# Ionic resonance energy and the metathesis rule: limits and scaling

## 1. Premises

- Species are gas-phase atoms and diatomic molecules. $D_{AB}>0$ is the enthalpy of $AB\to A+B$, taken independent of temperature.
- Energies are per molecule; molar values are $N_\mathrm{A}$ times larger. An exothermic reaction has $\Delta H<0$.
- The **ionic resonance energy** $\Delta$ is the excess of $D_{AB}$ over the homonuclear mean:

$$\Delta_{AB}=D_{AB}-\bar D,\qquad \bar D=\tfrac12(D_{AA}+D_{BB}).$$

**Pauling's postulate.** Each atom has one electronegativity $\chi$, the same in all its bonds, such that

$$D_{AB}=\bar D+E_0x^2,\qquad x=|\chi_A-\chi_B|. \tag{1}$$

By convention $E_0$ is 1 eV, or 96.5 kJ/mol. For $\Delta\ge0$, inversion gives $x=\sqrt{\Delta/E_0}$, that is,

$x$ = 0.102 $\sqrt{\Delta/(\mathrm{kJ\,mol^{-1}})}$.

A pair with $\Delta<0$ cannot be represented by (1).

## 2. Dimensional analysis

The three energies of a pair form two independent ratios, the ionic excess and the homonuclear mismatch:

$$y=\frac{\Delta}{\bar D},\qquad m=\frac{|D_{AA}-D_{BB}|}{D_{AA}+D_{BB}},\qquad 0\le m<1.$$

- Equation (1) is unchanged by $\chi\to\pm\chi+\text{const}$. Bond enthalpies fix neither the origin nor the direction of the scale.
- It is unchanged by $\chi\to\lambda\chi$, $E_0\to E_0/\lambda^2$. The choice of $E_0$ sets the unit of $\chi$.
- Multiplying all bond enthalpies by $\lambda$ at fixed $E_0$ leaves $y$ and $m$ alone and multiplies $x$ by $\sqrt\lambda$.

For one pair with $\Delta\ge0$, (1) defines $x$. For three atoms with $\chi_A\le\chi_B\le\chi_C$ it becomes a testable constraint, because differences add:

$$\sqrt{\Delta_{AC}}=\sqrt{\Delta_{AB}}+\sqrt{\Delta_{BC}}.$$

## 3. Small and large electronegativity difference

From (1), $y=(x/x_*)^2$ with $x_*=\sqrt{\bar D/E_0}$. The ionic share of the bond enthalpy is

$$\frac{\Delta}{D_{AB}}=\frac{y}{1+y}=\begin{cases}y-y^2+\dots & y\ll1,\\ 1-1/y+\dots & y\gg1.\end{cases}$$

The crossover is at $x=x_*$, where the share is one half.

The stronger homonuclear bond has enthalpy $\bar D(1+m)$, while $D_{AB}=\bar D(1+y)$. Hence $AB$ is stronger than both homonuclear bonds when $y>m$.

## 4. Sensitivity of the inversion

Let $\Delta>0$ be shifted by an offset $\eta$. The inferred difference becomes $x'=\sqrt{(\Delta+\eta)/E_0}$. The binomial series gives

$$x'=\begin{cases}x\left(1+\dfrac{\eta}{2\Delta}-\dfrac{\eta^2}{8\Delta^2}+\dots\right) & |\eta|\ll\Delta,\\[2ex] \sqrt{\dfrac{\eta}{E_0}}\left(1+\dfrac{\Delta}{2\eta}+\dots\right) & \eta\gg\Delta.\end{cases} \tag{2}$$

- Small offset: $x'-x\simeq\eta/(2E_0x)$. The same offset shifts a small $x$ more than a large one.
- Large offset: the leading term contains no information on the bond.
- Crossover: $|\eta|=\Delta$, or $x=x_\eta=\sqrt{|\eta|/E_0}$. For $\eta<-\Delta$ no real solution exists.

## 5. Homonuclear mismatch

Replace $\bar D$ in (1) by the geometric mean $\sqrt{D_{AA}D_{BB}}$, keeping $E_0$. This acts as an offset $\eta=G$, with

$$G=\tfrac12\left(\sqrt{D_{AA}}-\sqrt{D_{BB}}\right)^2=\bar D\left(1-\sqrt{1-m^2}\right).$$

The inferred difference is $x_g=\sqrt{(\Delta+G)/E_0}\ge x$. Expanding at both ends of the range of $m$,

$$\frac{G}{\bar D}=\begin{cases}\tfrac12m^2+\tfrac18m^4+\dots & m\ll1,\\ 1-\sqrt{2(1-m)}+O\big((1-m)^{3/2}\big) & m\to1.\end{cases}$$

For $0<y<1$ the crossover $G=\Delta$ lies at

$$m_c=\sqrt{y(2-y)},$$

which tends to $\sqrt{2y}$ for small $y$. For $m>m_c$, the change of mean contributes more to $x_g^2$ than $\Delta$ does.

## 6. The metathesis rule

For the exchange $AX+BY\to AY+BX$, Hess's law gives

$$\Delta H=D_{AX}+D_{BY}-D_{AY}-D_{BX}.$$

Insert (1). Each atom occurs once on each side, so the four homonuclear terms cancel. The four squares $\chi^2$ cancel for the same reason. The cross terms leave

$$\Delta H=2E_0\,(\chi_A-\chi_B)(\chi_Y-\chi_X). \tag{3}$$

- **Sign.** The exchange is exothermic when it joins the less electronegative of $A,B$ to the more electronegative of $X,Y$.
- **Scaling.** $\Delta H$ is bilinear in $p=\chi_A-\chi_B$ and $w=\chi_Y-\chi_X$. It is unchanged when $\chi_X$ and $\chi_Y$ are shifted together.
- **Formation.** For $A_2+Y_2\to2AY$, set $X=A$ and $B=Y$: $\Delta H=-2\Delta_{AY}$.

The cancellation rests on the arithmetic mean. With the geometric mean and its own $\chi$ values, (3) gains the term $-\left(\sqrt{D_{AA}}-\sqrt{D_{BB}}\right)\left(\sqrt{D_{YY}}-\sqrt{D_{XX}}\right)$.

**Displacement.** For $AX+Y_2\to AY+XY$, with $\chi_X$ and $\chi_Y$ both above $\chi_A$, put $r=\sqrt{\Delta_{AX}/\Delta_{AY}}$. Then (3) reads

$$\Delta H=-2\Delta_{AY}(1-r).$$

For $r\ll1$ this approaches the formation enthalpy, with relative correction $-r$. For $r\gg1$ it approaches $2\sqrt{\Delta_{AX}\Delta_{AY}}$, with relative correction $-1/r$. The sign changes at $r=1$.

At fixed $\Delta_{AY}$, $\partial\Delta H/\partial\Delta_{AX}=1/r$. An offset in a small $\Delta_{AX}$ is thus amplified in the predicted enthalpy.

## 7. The square law as a limit of a two-level model

Premises: one orbital per atom, with energies $\alpha_A,\alpha_B$ and coupling $-t_{AB}<0$; no overlap and no repulsion; two electrons, one from each neutral atom. The electronic binding energy is identified with $D_{AB}$, and $t_{AB}=\tfrac12(t_{AA}+t_{BB})$.

With $\delta=\alpha_A-\alpha_B$, the Hückel levels are

$$\varepsilon_\pm=\tfrac12(\alpha_A+\alpha_B)\pm\tfrac12\sqrt{\delta^2+4t_{AB}^2}.$$

Double occupation of the lower level gives $D_{AB}=\alpha_A+\alpha_B-2\varepsilon_-=\sqrt{\delta^2+4t_{AB}^2}$. Thus $D_{AA}=2t_{AA}$ and $2t_{AB}=\bar D$. With $z=|\delta|/\bar D$,

$$y=\sqrt{1+z^2}-1=\begin{cases}\tfrac12z^2-\tfrac18z^4+\dots & z\ll1,\\ z-1+\dfrac1{2z}+\dots & z\gg1.\end{cases} \tag{4}$$

The excess is quadratic in $\delta$ at small $z$ and linear at large $z$. The two terms under the root are equal at the crossover $z=1$, where $y=\sqrt2-1$.

The lower eigenvector gives atomic populations $1\pm q$, the larger on the atom of lower $\alpha$:

$$q=\frac{z}{\sqrt{1+z^2}}=\begin{cases}z-\tfrac12z^3+\dots & z\ll1,\\ 1-\dfrac1{2z^2}+\dots & z\gg1.\end{cases}$$

To leading order $\Delta=\tfrac12\bar Dq^2$: the square law is the limit of small charge transfer.

Matching the first term of (4) to (1) defines a two-level electronegativity difference

$$\tilde x=zx_0,\qquad x_0=\sqrt{\frac{\bar D}{2E_0}}=\frac{x_*}{\sqrt2}.$$

Solving (4) gives $z^2=y(2+y)$. For the same bond enthalpies, therefore,

$$\tilde x=x\sqrt{1+y/2}.$$

If all pairs share one $\bar D$, the values $\tilde x$ are differences of the single atomic scale $\chi=-\alpha/\sqrt{2E_0\bar D}$.

## 8. Metathesis beyond the square law

Keep the arithmetic mean, but let $\Delta_{AB}=f(\chi_A-\chi_B)$, with $f$ even and twice continuously differentiable. The homonuclear terms still cancel, and the four remaining terms combine into

$$\Delta H=\int_{\chi_B}^{\chi_A}du\int_{\chi_X}^{\chi_Y}dv\,f''(u-v). \tag{5}$$

A constant $f''=2E_0$ returns (3). The sign rule holds for any $f$ with $f''>0$.

Now take the form (4) with one common energy $D_0$ in place of $\bar D$, so that $x_0^2=D_0/(2E_0)$:

$$f(x)=D_0\left(\sqrt{1+x^2/x_0^2}-1\right),\qquad f''(x)=\frac{2E_0}{(1+x^2/x_0^2)^{3/2}}.$$

For $pw\ne0$, (5) becomes $\Delta H=2E_0pw\,R$, where $R$ is the average of $[1+(u-v)^2/x_0^2]^{-3/2}$ over the integration rectangle. On that rectangle $u-v$ has mean and variance

$$s=\tfrac12(\chi_A+\chi_B-\chi_X-\chi_Y),\qquad \sigma^2=\tfrac1{12}(p^2+w^2).$$

**Small differences**, $s^2+\sigma^2\ll x_0^2$. Averaging the first-order expansion gives

$$R\simeq R_1=1-\frac{3(s^2+\sigma^2)}{2x_0^2}.$$

The function $(1+\zeta)^{-3/2}$ is convex and lies above its tangent at $\zeta=0$. Hence $R_1\le R\le1$ for differences of any size, and (3) is an upper bound on $|\Delta H|$ at given $\chi$ values.

**Widely separated pairs**, $|s|\gg x_0,|p|,|w|$. The integrand tends to $x_0^3|u-v|^{-3}\left[1-\tfrac32x_0^2/(u-v)^2\right]$, and the average of $|u-v|^{-3}$ is $|s|^{-3}(1+6\sigma^2/s^2+\dots)$. So

$$R\simeq\left(\frac{x_0}{|s|}\right)^3\left[1+\frac{p^2+w^2-3x_0^2}{2s^2}\right].$$

The asymptotes $1$ and $(x_0/|s|)^3$ cross at $|s|=x_0$. Small $p$ and $w$ therefore do not suffice for (3) in this model: $|s|$ must also be small against $x_0$.

## 9. Thermal scale

Consider $A_2+Y_2\rightleftharpoons2AY$ among ideal gases, starting from equal amounts of $A_2$ and $Y_2$, with free atoms excluded. Take the reaction entropy to be the symmetry-number term $k_B\ln4$ alone. With $\theta=\Delta/k_BT$, the converted fraction $\xi$ obeys the law of mass action

$$\frac{4\xi^2}{(1-\xi)^2}=4e^{2\theta}.$$

Its solution is

$$\xi=\frac1{1+e^{-\theta}}=\begin{cases}\tfrac12+\tfrac14\theta-\tfrac1{48}\theta^3+\dots & \theta\ll1,\\ 1-e^{-\theta}+e^{-2\theta}-\dots & \theta\gg1.\end{cases}$$

Random pairing crosses over to nearly complete conversion at $\theta=1$, or $x=x_T=\sqrt{k_BT/E_0}$. At 300 K, $x_T$ = 0.161.

## 10. Numbers for a model of HCl, HBr and HI

The model atoms are labelled H, Cl, Br and I. All input bond enthalpies are **assumed** round values, and the results belong to the model, not to the real molecules. The assumed $D_{HH}$ is 440 kJ/mol. Each halogen is assumed to lie above H on the $\chi$ scale. An assumed offset $\eta$ of 10 kJ/mol gives $x_\eta$ = 0.322.

| Quantity | HCl | HBr | HI |
|---|---|---|---|
| $D_{XX}$, assumed (kJ/mol) | 240 | 190 | 150 |
| $D_{HX}$, assumed (kJ/mol) | 430 | 370 | 300 |
| $\bar D$ (kJ/mol) | 340 | 315 | 295 |
| $\Delta$ (kJ/mol) | 90.0 | 55.0 | 5.0 |
| $x$ | 0.966 | 0.755 | 0.228 |
| $x_*$ | 1.88 | 1.81 | 1.75 |
| $y$ | 0.265 | 0.175 | 0.0169 |
| $x'$ | 1.02 | 0.821 | 0.394 |
| $m$ | 0.294 | 0.397 | 0.492 |
| $m_c$ | 0.678 | 0.565 | 0.183 |
| $x_g$ | 1.04 | 0.915 | 0.668 |
| $z$ | 0.774 | 0.616 | 0.185 |
| $q$ | 0.612 | 0.525 | 0.182 |
| $\tilde x$ | 1.03 | 0.787 | 0.229 |
| $1-\xi$ at 300 K | 2.14 × 10⁻¹⁶ | 2.65 × 10⁻¹⁰ | 0.119 |

- All three bonds have $x_T<x<x_*$ and $z<1$: above the thermal crossover, and on the quadratic side of (4).
- Model HCl has the largest two-level correction: $\tilde x$ exceeds $x$ by 6.4 %.
- Model HCl and HBr have $x>x_\eta$ and $m<m_c$. Model HI lies beyond both crossovers, in the large-offset regime of (2). Changing the mean multiplies its $x$ by 2.94.

With $\chi_H=0$, the row $x$ gives the halogen electronegativities. Equation (3) then predicts exchanges involving interhalogen molecules without further bond enthalpies. The factors $R$ and $R_1$ use the same $\chi$ values and an assumed $D_0$ of 300 kJ/mol, for which $x_0$ = 1.25.

| Reaction | $\Delta H$ from (3) (kJ/mol) | $s$ | $R$ | $R_1$ |
|---|---|---|---|---|
| H₂ + Cl₂ → 2 HCl | −180 | 0 | 0.883 | 0.850 |
| HI + Cl₂ → HCl + ICl | −138 | −0.114 | 0.895 | 0.869 |
| HI + Br₂ → HBr + IBr | −76.8 | −0.114 | 0.930 | 0.919 |
| HCl + IBr → HBr + ICl | 9.26 | −0.747 | 0.633 | 0.454 |

In the second reaction, a small offset in $\Delta_{HI}$ is amplified by $1/r$ = 4.24.

The last reaction is endothermic, since it separates H from the more electronegative of Cl and Br. It has the smallest $|\Delta H|$ of the four, yet the largest $|s|$ and the largest relative departure from the bilinear rule.

The factor $R$ stays near $1$ at small $|s|$ and falls as $(x_0/|s|)^3$ at large $|s|$, with the two asymptotes meeting at $x_0$ = 1.25. The curve follows from (5) with $D_0$ = 300 kJ/mol and with $|p|$ = 0.228 and $|w|$ = 0.211 held at their values for HCl + IBr. That reaction, marked at $|s|$ = 0.747, already lies in the bend, although its $|p|$ and $|w|$ are both small against $x_0$.

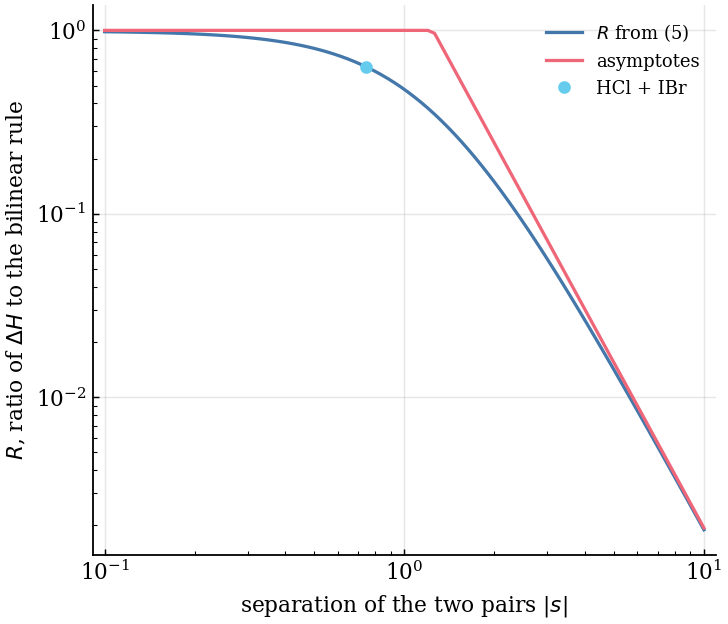

